## How does total pressure balance set the neutral density in the middle of a plasma?

> I have a nitrogen plasma with a neutral gas pressure of 20 mTorr at the plasma edge, measured with the discharge on. The electron density in the centre is 3 × 10¹⁷ m⁻³. I want the gas density in the centre relative to its edge value. How does this follow from the momentum equations, which assumptions enter, and what changes if I know the filling pressure instead of the edge pressure?

## Answer

For uniform gas temperature $T_g$ and electron temperature $T_e$, the relative drop in neutral density from edge to centre is

$$
\delta\equiv\frac{n_{gs}-n_{g0}}{n_{gs}}=\frac{n_0kT_e}{p_{\rm edge}} .
$$

Here $n_g$ is the neutral density and $n$ the plasma density. The subscript $0$ marks the centre and $s$ the plasma edge, where the quasi-neutral region meets the sheath. The pressure $p_{\rm edge}=n_{gs}kT_g$ is the neutral pressure at that edge with the discharge on. The derivation adds the momentum equations of all species, so that the forces between them cancel.

### Premises

1. The plasma is steady. It contains electrons, singly charged $\mathrm{N_2^+}$ ions and neutral $\mathrm{N_2}$.
2. It is quasi-neutral: $n_e=n_i=n$ in the momentum equations.
3. Magnetic forces and gravity are omitted.
4. Each species has a scalar pressure $p_j=n_jkT_j$ plus a viscous stress $\boldsymbol\pi_j$. Drag of the wall on the neutrals enters the gas through $\boldsymbol\pi_g$.
5. Collisions, including ionization and charge exchange, conserve the total momentum of the particles.
6. Bulk inertia, viscous stresses (and with them neutral wall drag) and ion pressure are neglected.
7. $T_e$ is uniform. For the formula above, $T_g$ is uniform too, and the plasma pressure at the edge is neglected.

### Step 1: add the momentum equations

For each species $j=e,i,g$, with mass $m_j$, charge $q_j$ and mean velocity $\mathbf u_j$, the steady momentum equation in conservative form is

$$
\nabla\cdot(m_jn_j\mathbf u_j\mathbf u_j)+\nabla p_j+\nabla\cdot\boldsymbol\pi_j
=q_jn_j\mathbf E+\mathbf R_j .
$$

The term $\mathbf R_j$ is the momentum which species $j$ gains per unit volume and time from collisions with the other species. It includes the momentum carried by particles that change species, as in ionization. By premise 5,

$$
\mathbf R_e+\mathbf R_i+\mathbf R_g=0 .
$$

The electric forces add up to

$$
e(n_i-n_e)\mathbf E=0
$$

by premise 2. The sum of the three equations is therefore

$$
\nabla\cdot\sum_j\left(m_jn_j\mathbf u_j\mathbf u_j+\boldsymbol\pi_j\right)
+\nabla(p_e+p_i+p_g)=0 .
$$

No collision frequency is left in it. Friction between ions and neutrals moves momentum from one species to the other and leaves the sum unchanged.

### Step 2: apply the neglected terms

Premise 6 removes the first group of terms and $p_i$. What remains is

$$
\nabla(n_gkT_g+nkT_e)=0 .
$$

A function whose gradient vanishes throughout a connected region is constant there. Hence

$$
n_gkT_g+nkT_e=\text{constant}.
$$

This form also holds when $T_g$ varies in space, since $T_g$ has stayed inside the gradient.

### Step 3: compare centre and edge

Equating the constant at the two places gives

$$
n_{g0}kT_{g0}+n_0kT_e=p_{\rm edge}+n_skT_e .
$$

With uniform $T_g$, division by $p_{\rm edge}=n_{gs}kT_g$ gives

$$
\frac{n_{g0}}{n_{gs}}=1-\frac{(n_0-n_s)kT_e}{p_{\rm edge}} .
$$

Neglecting the edge plasma pressure means setting $n_skT_e$ to zero, and the result is

$$
\boxed{\;\frac{n_{g0}}{n_{gs}}=1-\delta,\qquad
\delta=\frac{n_0kT_e}{p_{\rm edge}}\;}
$$

Since $n_{g0}$ cannot be negative, the premises require $n_0kT_e\le p_{\rm edge}$.

Substituting $p_{\rm edge}=n_{gs}kT_g$ shows why a small ionized fraction can matter:

$$
\delta=\frac{n_0}{n_{gs}}\,\frac{T_e}{T_g},\qquad
n_{gs}-n_{g0}=n_0\frac{T_e}{T_g} .
$$

The density ratio is multiplied by the temperature ratio. Each electron in a central volume element corresponds to $T_e/T_g$ missing neutrals there, compared with an equal volume element at the edge.

### Which force pushes the neutrals outward?

The electric field does not act on neutrals. If electron–neutral friction is neglected, the force reaches them through the ions. To follow it, take a slab with coordinate $x$ measured from the midplane. The electron equation becomes

$$
0=-enE-kT_e\frac{dn}{dx}
\quad\Longrightarrow\quad
enE=-kT_e\frac{dn}{dx}.
$$

Where the density falls towards the edge, this force on the ions points outward. With ion inertia and ion pressure neglected, the ions pass all of it to the neutrals by collisions. The neutral equation is then

$$
\frac{dp_g}{dx}=enE=-kT_e\frac{dn}{dx}.
$$

Integrating from the centre to an edge at $x=\ell$, where $n$ is set to zero, gives

$$
p_{\rm edge}-p_{g0}=-kT_e\int_0^{\ell}\frac{dn}{dx}\,dx=n_0kT_e .
$$

This is the boxed result again. The integral depends on the end values of $n$ and not on the shape of the profile between them.

### What the neglected edge terms do

The slab also shows how ion inertia enters. Keep the inertia of ions and neutrals, both of mass $M$, but still omit electron inertia, ion pressure and viscous stresses. The summed equation integrates to

$$
n_gkT_g+nkT_e+Mnu^2+Mn_gu_g^2=\text{constant},
$$

where $u$ and $u_g$ are the ion and neutral velocities along $x$.

In a steady slab the total mass flux does not depend on $x$. By symmetry it vanishes at the midplane, so

$$
n_gu_g=-nu .
$$

Ions flow outward, and an equal flux of neutrals returns. Now let the ions reach the Bohm speed at the edge, $u_s=\sqrt{kT_e/M}$. The two inertial terms there are

$$
Mn_su_s^2=n_skT_e,\qquad
Mn_{gs}u_{gs}^2=\frac{Mn_s^2u_s^2}{n_{gs}}=n_skT_e\,\frac{n_s}{n_{gs}} .
$$

Both vanish at the midplane. For uniform $T_g$, comparing midplane and edge gives

$$
\delta_s=\frac{kT_e}{p_{\rm edge}}
\left[n_0-n_s\left(2+\frac{n_s}{n_{gs}}\right)\right].
$$

Ion inertia at the edge thus contributes as much as the edge plasma pressure. The boxed formula follows from this one when $n_s/n_0\to0$ at fixed $n_0/n_{gs}$. For finite $n_s$ it overestimates the depletion, and the excess relative to $\delta$ is $(n_s/n_0)(2+n_s/n_{gs})$.

A limiting case checks the factor 2. Suppose that ions are born at rest and do not collide with neutrals, and omit neutral inertia. The ion equation is then

$$
\frac{d}{dx}(Mnu^2)=enE=-kT_e\frac{dn}{dx},
$$

so that $Mnu^2+nkT_e=n_0kT_e$. At the Bohm speed this gives $2n_s=n_0$. Without the neutral-inertia term, $\delta_s$ is proportional to $n_0-2n_s$, and it vanishes. This is as it must be, because in this case no force reaches the neutrals.

### If the gas is hotter in the centre

Let the gas temperature be $T_{g0}$ in the centre and $T_{gs}$ at the edge, and neglect inertia and edge plasma pressure again. Step 3 then reads

$$
n_{g0}kT_{g0}=p_{\rm edge}-n_0kT_e,\qquad p_{\rm edge}=n_{gs}kT_{gs},
$$

and therefore

$$
\frac{n_{g0}}{n_{gs}}=\frac{T_{gs}}{T_{g0}}\,(1-\delta).
$$

Heating and plasma pressure enter as two separate factors. The quantity $\delta$ is still the relative drop in neutral **pressure**, but it equals the relative drop in neutral **density** when $T_{g0}=T_{gs}$.

### If you know the filling pressure instead

The edge pressure with the discharge on differs in general from the filling pressure. As a model, take a closed slab of width $L$ that the plasma fills completely, with uniform $T_g$ and

$$
n(x)=n_0\cos\frac{\pi x}{L},\qquad -\frac L2\le x\le\frac L2 .
$$

The mean plasma density is

$$
\bar n=\frac1L\int_{-L/2}^{L/2}n\,dx=\frac{2n_0}{\pi}.
$$

Let $n_f$ be the molecular density before ignition. Without dissociation, each molecule is later present either as a neutral or as an ion, so the mean of $n_g+n$ stays equal to $n_f$. The local pressure balance is $n_g=n_{gs}-(T_e/T_g)n$. Averaging it and adding $\bar n$ gives

$$
n_f=n_{gs}-\left(\frac{T_e}{T_g}-1\right)\frac{2n_0}{\pi}.
$$

Multiplication by $kT_g$ yields the edge pressure:

$$
p_{\rm edge}=n_fkT_g+\frac{2}{\pi}n_0k(T_e-T_g).
$$

For $T_e>T_g$, the gas displaced from the centre raises the edge density above $n_f$. The central density is

$$
n_{g0}=n_f-n_0\left[\left(1-\frac2\pi\right)\frac{T_e}{T_g}+\frac2\pi\right].
$$

If the filling pressure $p_f$ was read at temperature $T_f$, use $n_f=p_f/(kT_f)$. Your pressure is the edge value with the discharge on, so the boxed formula applies directly.

### Numbers for your nitrogen plasma

Your data are $p_{\rm edge}=$ 20 mTorr, which is 2.67 Pa, and $n_0=$ 3 × 10¹⁷ m⁻³. The two temperatures are not given. I assume $kT_e=$ 3 eV and a uniform $T_g=$ 400 K, so the results below belong to this model.

The central electron pressure is

$n_0kT_e=$ 0.144 Pa $=$ 1.08 mTorr.

Dividing by the edge pressure gives the depletion:

$\delta=$ 5.41 %.

| Quantity | Edge | Centre |
|---|---:|---:|
| Neutral pressure (mTorr) | 20 | 18.9 |
| Electron pressure (mTorr) | 0 (neglected) | 1.08 |
| Neutral density (m⁻³) | 4.83 × 10²⁰ | 4.57 × 10²⁰ |

The ratio $n_0/n_{gs}$ is 0.0621 %, while $T_e/T_g$ is 87.0. Their product is the depletion found above.

To see the influence of the edge terms, assume $n_s/n_0=$ 0.1 in the slab formula. The depletion becomes $\delta_s=$ 4.33 % instead of 5.41 %. With the edge plasma pressure and inertia neglected, the central neutral density is 94.6 % of its edge value.

The plot below shows this ratio against the central plasma density, with and without the edge terms, for fixed $p_{\rm edge}=$ 20 mTorr, $kT_e=$ 3 eV, $T_g=$ 400 K and, where the edge terms are kept, $n_s/n_0=$ 0.1. At your density the two results lie close together near the top. Towards higher plasma density the centre empties of neutrals, and the boxed formula overestimates the depletion by a growing amount.

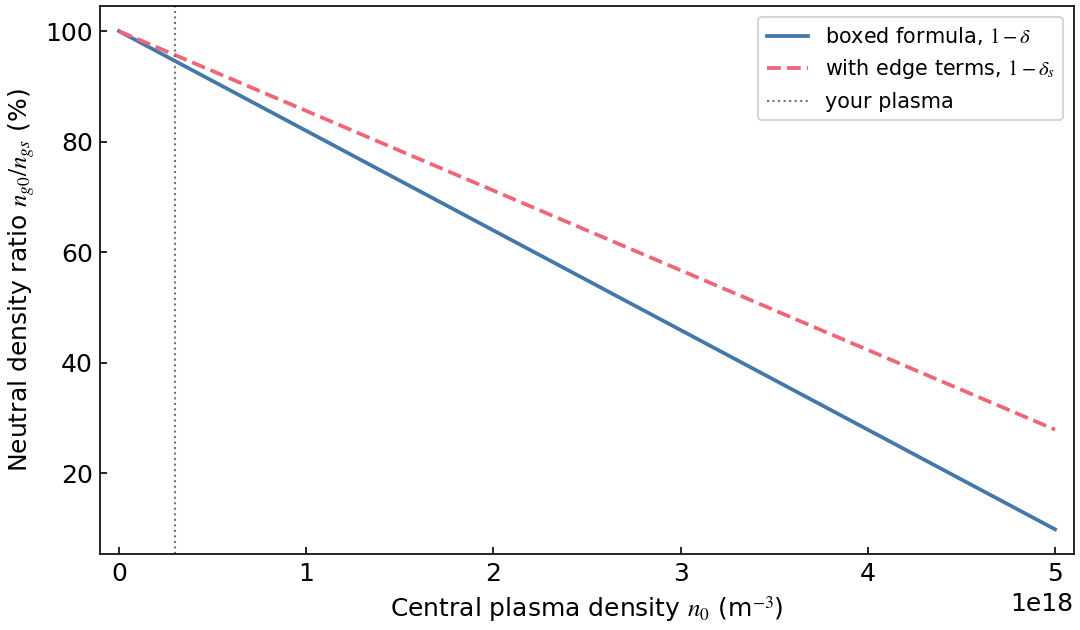

